# Gap plasmon between two metal surfaces

## Statement

Two identical metals fill $z<0$ and $z>w$, with vacuum between them. The premises are linear response, electrostatics (no retardation), no losses, and no overlap of the two electron densities. Potentials and charges vary as $\cos(qx)\,e^{-i\omega t}$ with $q>0$. The surface response function $g$ is defined for the metal at $z<0$: an applied potential $e^{qz}$ induces $-g\,e^{-qz}$ in the vacuum. The gap modes obey

$$g(q,\omega)\,e^{-qw}=\pm1. \tag{1}$$

Let the bulk permittivity be $\varepsilon=1-\omega_p^2/\omega^2$, with $\omega_p^2=ne^2/\varepsilon_0m$ for electron density $n$. Let the induced charge lie in a layer thin compared with $1/q$. Its centroid $d_\perp(\omega)$, the Feibelman parameter, is measured from the metal's edge and is positive toward the vacuum. The edge is the plane relative to which no excess parallel surface current flows. To first order in $qd_\perp$,

$$\omega_\mp^2=\frac{\omega_p^2}{2}\left[1-qd_\perp\mp(1+qd_\perp)\,e^{-qw}\right], \tag{2}$$

with $d_\perp$ taken at the mode frequency. Setting $d_\perp=0$ gives the classical branches $\omega_p^2(1\mp e^{-qw})/2$. For $qw\ll1$ the low branch becomes

$$\omega_-^2=\tfrac12\,\omega_p^2\,q\,(w-2d_\perp), \tag{3}$$

where $d_\perp$ is the static value, taken to be finite and below $w/2$. The optical gap $w-2d_\perp$ is the distance between the two induced-charge centroids.

A model with one charge sheet per surface, a distance $d$ outside each edge, has at every $q$ the two modes

$$\omega_\mp^2=\frac{\omega_p^2}{2}\,\frac{1\mp e^{-q(w-2d)}}{1+qd}. \tag{4}$$

It satisfies (1) and reproduces (2) and (3) with $d_\perp=d$.

## Proof of the general statement

In the gap the two metals produce the potentials $Ae^{-qz}$ and $Be^{-q(w-z)}$. Each is the response to the other, so $A=-ge^{-qw}B$ and $B=-ge^{-qw}A$. A nonzero solution requires (1), with $B=\mp A$. The upper sign thus belongs to opposite charges facing each other.

For one surface, write the potential as $e^{qz}-ge^{-qz}$ outside and $\tau e^{qz}$ inside. Without excess parallel current the normal displacement field is continuous, so $1+g=\varepsilon\tau$. Gauss's law gives the induced charge per area, $\sigma=-\varepsilon_0q(\varepsilon-1)\tau$. Its dipole moment $\sigma d_\perp$ makes the extrapolated potential jump at the edge: $1-g-\tau=\sigma d_\perp/\varepsilon_0$. Eliminating $\tau$ and writing $u=2\omega^2/\omega_p^2$,

$$g=\frac{(\varepsilon-1)(1+qd_\perp)}{\varepsilon+1-(\varepsilon-1)qd_\perp}=\frac{1+qd_\perp}{1-qd_\perp-u}. \tag{5}$$

Inserting (5) in (1) gives (2). Expanding the low branch to first order in $q$ gives (3), and since $\omega_-\to0$ the static centroid enters.

## The two-mode model

Each metal is an electron fluid of density $n$, neutral at rest, with one allowed displacement pattern. For the left metal its $(x,z)$ components are

$$\boldsymbol\xi=\xi_1\begin{cases}e^{qz}\,(-\sin qx,\ \cos qx), & z<0,\\ (0,\ \cos qx), & 0<z<d.\end{cases}$$

The outer layer, of assumed thickness $d<w/2$, carries no parallel current. The flow is divergence-free and its normal component is continuous at $z=0$. The induced charge is therefore a sheet at $z=d$ with amplitude $\sigma_1=-ne\xi_1$, so $d_\perp=d$. The right metal is the mirror image, with a sheet $\sigma_2$ at $z=w-d$. The sheets are $D=w-2d$ apart.

Averaged over $x$, $\int|\boldsymbol\xi|^2dz=\xi_1^2(1+qd)/2q$. A sheet at $z_i$ produces the potential amplitude $\sigma_ie^{-q|z-z_i|}/2\varepsilon_0q$. The mean kinetic and Coulomb energies per area are then

$$T=\frac{(1+qd)(\dot\sigma_1^2+\dot\sigma_2^2)}{4\varepsilon_0\omega_p^2\,q},\qquad U=\frac{\sigma_1^2+\sigma_2^2+2e^{-qD}\sigma_1\sigma_2}{8\varepsilon_0q}.$$

Lagrange's equations give

$$\omega^2\begin{pmatrix}\sigma_1\\ \sigma_2\end{pmatrix}=\Omega^2\begin{pmatrix}1&e^{-qD}\\ e^{-qD}&1\end{pmatrix}\begin{pmatrix}\sigma_1\\ \sigma_2\end{pmatrix},\qquad \Omega^2=\frac{\omega_p^2}{2(1+qd)},$$

where $\Omega$ is the frequency of an isolated surface. The eigenvectors $(1,\mp1)$ have the eigenvalues (4).

For $\sigma_2=-\sigma_1$ and $q\to0$, $U$ tends to $\sigma_1^2D/4\varepsilon_0$. This is the mean energy of a capacitor with capacitance $\varepsilon_0/D$ per area, so the sheet separation sets the restoring force.

## Comparison with the general statement

A potential $Ve^{qz}$ applied to the left metal alone adds $\sigma_1Ve^{qd}/2$ to $U$. The driven amplitude is $\sigma_1=-2\varepsilon_0qVe^{qd}\,\Omega^2/(\Omega^2-\omega^2)$, and the potential of this sheet gives

$$g_{\rm model}=\frac{\Omega^2e^{2qd}}{\Omega^2-\omega^2}. \tag{6}$$

Inserting (6) in (1) returns (4) without any expansion. With $d_\perp=d$, both (5) and (6) give

$$\frac1g=1-u-qd\,(2-u)+O(q^2d^2),$$

so (4) agrees with (2) to first order in $qd$. At small $q$ both (2) and (4) yield

$$\omega_-^2=\tfrac12\,\omega_p^2\,q\,(w-2d)\left[1-\tfrac12qw+O(q^2)\right],$$

which is (3) with its first correction.

## Numbers

Take two model metal half-spaces across a vacuum gap of $w=$ 1 nm, with an assumed $\hbar\omega_p=$ 6 eV and an assumed $d=$ 0.1 nm. The optical gap is 0.80 nm. The table lists the model system's mode energies $\hbar\omega$ in eV.

| $q$ (nm$^{-1}$) | Low, classical | Low, (4) | Low, (2) | Low, (3) | High, (4) | High, (2) |
|---|---|---|---|---|---|---|
| 0.1 | 1.309 | 1.171 | 1.170 | 1.200 | 5.854 | 5.854 |
| 0.2 | 1.806 | 1.615 | 1.615 | 1.697 | 5.717 | 5.716 |
| 0.5 | 2.661 | 2.377 | 2.374 | 2.683 | 5.351 | 5.344 |
| 1 | 3.373 | 3.002 | 2.986 | 3.795 | 4.870 | 4.846 |

The largest relative difference between (4) and (2) in the table is 0.53 percent.

The mode energies $\hbar\omega$ are plotted against $q$ for $w=$ 1 nm, $d=$ 0.1 nm and $\hbar\omega_p=$ 6 eV. The model (4) and the first-order result (2) nearly coincide on both branches, and their low branch lies below the classical one. The $\sqrt q$ law (3) follows this branch for $qw\ll1$ and rises above it as $q$ grows.

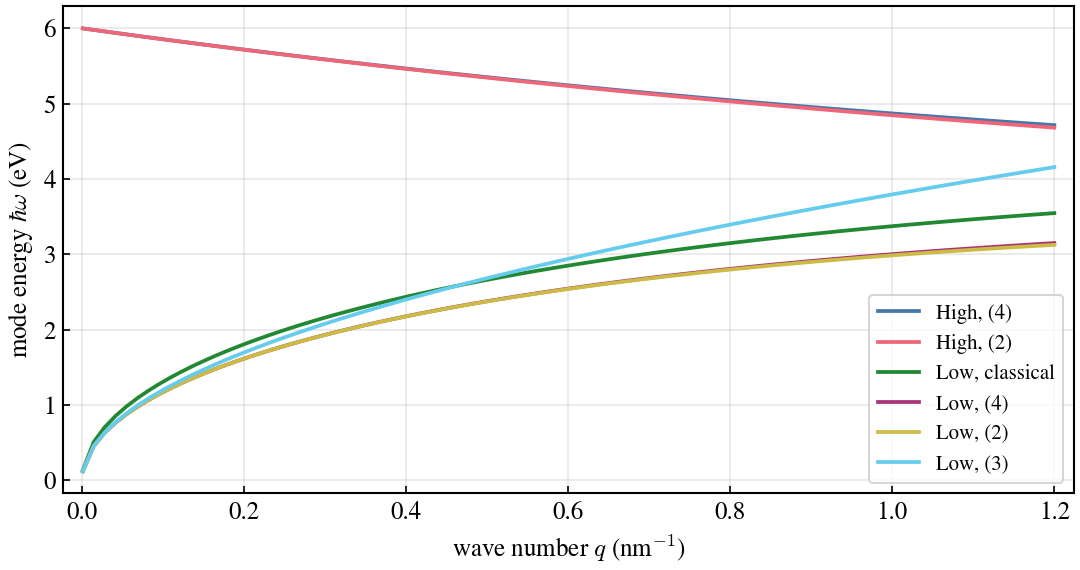

At $q=$ 0.1 nm$^{-1}$ the displaced charge lowers the frequency of an isolated surface by 0.50 percent and that of the low gap mode by 10.6 percent. As $q\to0$, the isolated-surface factor $(1+qd)^{-1/2}$ tends to 1, while the ratio of the low gap frequency to its classical value tends to $\sqrt{1-2d/w}=$ 0.894.